Al₂O₃ nucleation from burned trimethylaluminium: limits and scaling

**Model and dimensionless groups**

Spherical clusters of n Al₂O₃ units grow by single units from an ideal vapour at fixed temperature T and supersaturation S > 1. Every collision sticks. The volume per unit v and surface energy γ do not depend on n. With L = ln S, the free energy over kT is

g(n) = −nL + θn^(2/3), θ = γA/kT, A = 4π(3v/4π)^(2/3).

The variables γ, v, kT and S thus reduce to θ and S. Setting dg/dn = 0 gives the maximum

n* = (2θ/3L)³,

which depends on L/θ alone. For n* > 1, the barrier measured from the monomer is

B = g(n*) − g(1) = 4θ³/(27L²) − θ + L.

**Where the barrier ends**

For continuous n, B vanishes at L = 2θ/3, where n* = 1. Real sizes are integers, and the first step costs

g(2) − g(1) = κθ − L, κ = 2^(2/3) − 1 = 0.587.

Since n^(2/3) is concave, later steps cost less. Growth is therefore downhill from the monomer once L > κθ. Between κθ and 2θ/3 the continuous maximum lies at 1 < n* < 1.46, between the monomer and the dimer, so it blocks no integer step.

**Where collisions control growth**

Detailed balance sets the ratio of the evaporation frequency of size n+1 to the attachment frequency of size n: qₙ = exp[g(n+1) − g(n)]. The largest ratio is

q₁ = exp(κθ)/S.

If concentrations do not rise with n, evaporation cancels at most a fraction q₁ of the attachment flux. Collision control within a tolerance ε is thus ensured by

L ≥ κθ + ln(1/ε).

**Regimes**

- S → 1, with s = S − 1: n* = (2θ/3s)³(1 + 3s/2 + …).
- Small L/θ (weak supersaturation or large θ): B = (4θ³/27L²)[1 − 27L²/(4θ²) + …].
- n* just above 1 (L just below 2θ/3), with δ = 2/3 − L/θ: B = θ(9δ²/4 + 9δ³/2 + …).
- Small θ: q₁ = (1 + κθ + …)/S.
- Large S at fixed θ: q₁ falls as 1/S.

At fixed S, the integer crossover θ = L/κ lies at γ = kTL/(κA), at T = κγA/(kL), or at a volume v(L/κθ)^(3/2). Larger γ or v, or lower T, restores the barrier.

**Numbers**

Compiled corundum lattice constants (Lallet 2009), a = 4.7589 Å and c = 12.991 Å, with 6 units per hexagonal cell, give v = √3a²c/12 = 42.5 Å³. The model uses this v at T = 1500 K, with assumed γ = 1.0 J/m² and assumed saturation pressure 10⁻¹⁰ Pa. Then θ = 28.4.

The burned gas is at 10⁵ Pa and carries 200 ppm of trimethylaluminium, counted per mole of burned gas. Two molecules yield one Al₂O₃ unit. Full conversion before condensation gives 10 Pa of monomer and L = 25.3.

| Criterion | L | Feed (ppm) |
|---|---|---|
| First step downhill | 16.7 | 0.0356 |
| n* = 1 | 18.9 | 0.339 |
| q₁ = 0.01 | 21.3 | 3.56 |

At n* = 1, q₁ is still 0.105, above the chosen tolerance. At the stated feed q₁ = 1.78 × 10⁻⁴, so the model's growth is collision-controlled within that tolerance. At this S and T, the barrier returns above γ = 1.52 J/m².

The stated feed lies above all three boundaries, and a move to larger θ at its L crosses first the collision-control limit, then n* = 1, and finally L = κθ, where the barrier returns. The boundaries are plotted as L against θ, with the tolerance held at ε = 0.01; the point marks θ = 28.4 and L = 25.3.

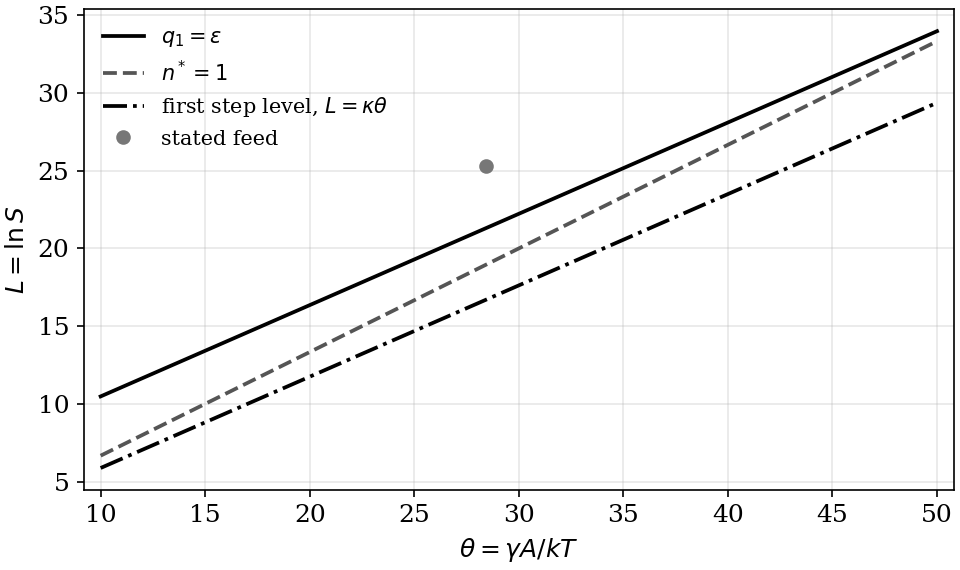

